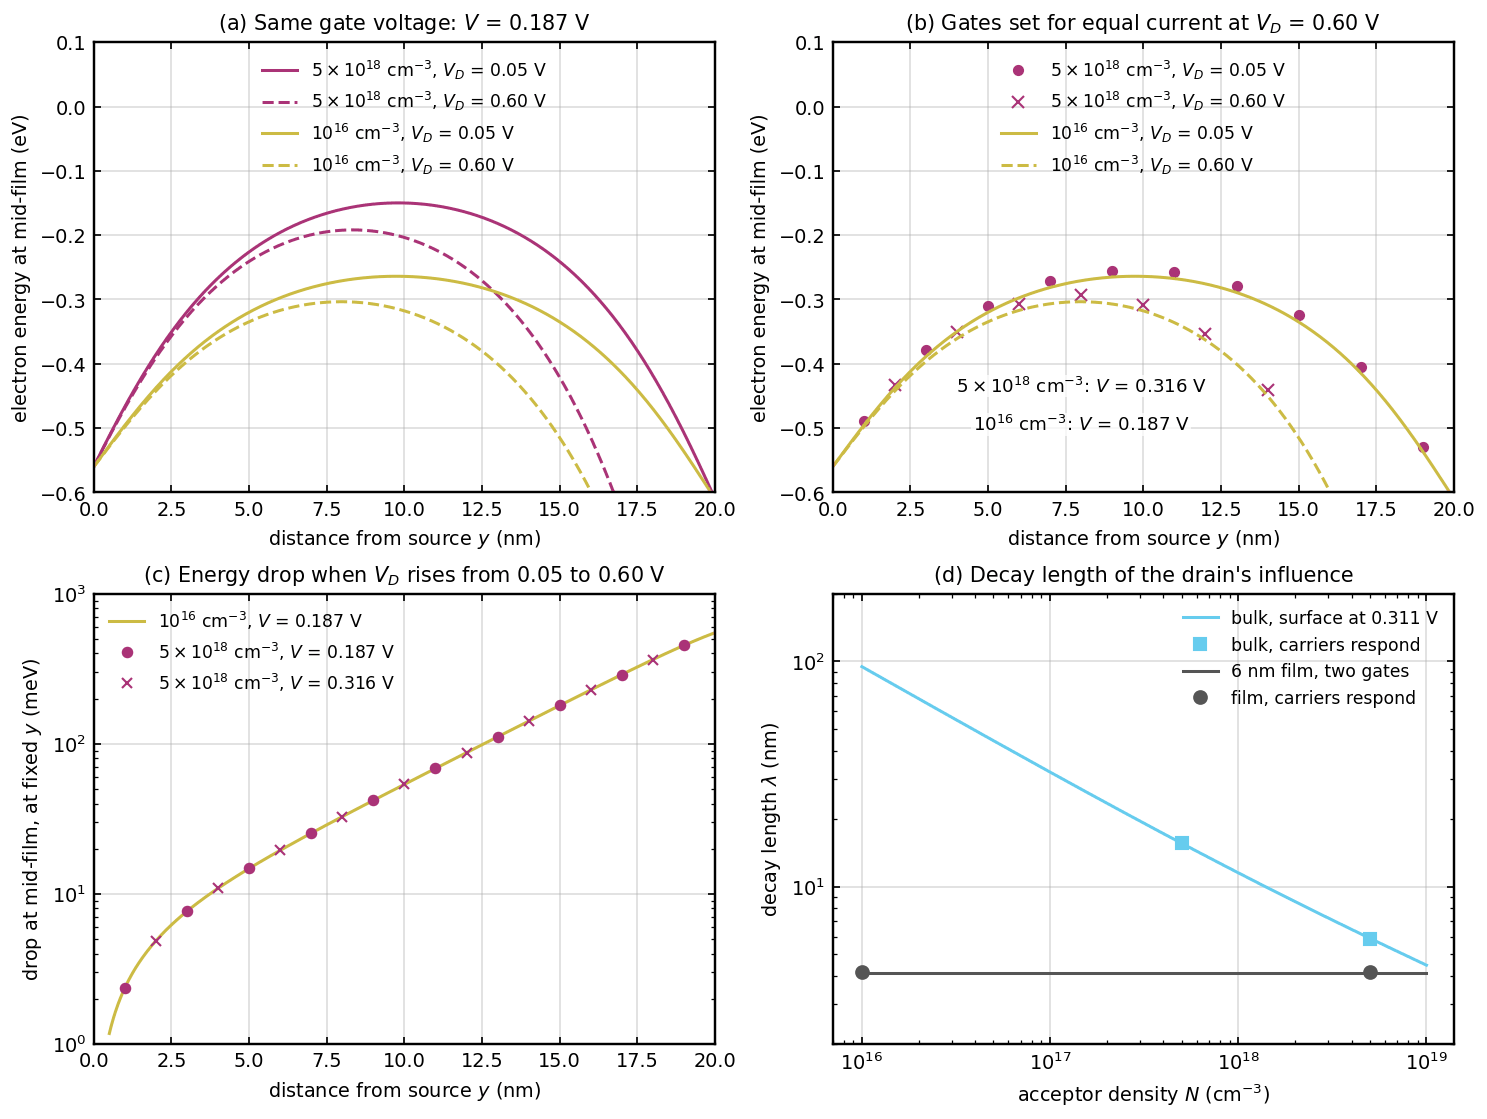

Cover the legend in (d). One line belongs to bulk silicon with one gate, the other to a 6 nm silicon film between two gates. Panel (c) shows, for one of these transistors, how far a higher drain voltage $V_D$ lowers the electron energy. Which line in (d) matches it?

**Reasoning.** Many expect heavier doping to shield the channel from the drain. Test this in (c): the magenta marks have 500 times the doping of the yellow curve. Compare their heights, then their slopes. The matching line must give the same decay length $\lambda$ at both dopings.

Now find its value. From 7.5 to 15 nm the drop grows about sixfold, so

$$\lambda\approx\frac{7.5\ \text{nm}}{\ln 6}\approx4\ \text{nm}.$$

Only the flat line fits: **the film**.

In this electrostatic model the film is depleted: almost no mobile holes remain. Its dopant charges are fixed. They raise the barrier in (a), but cannot rearrange to screen the drain. The gates do the screening, and doping doesn't move them.

The sloping line is **bulk silicon**. There, mobile holes below the depleted layer screen the drain's field, and heavier doping brings them closer to the surface. The expectation holds for bulk, but fails for the depleted film.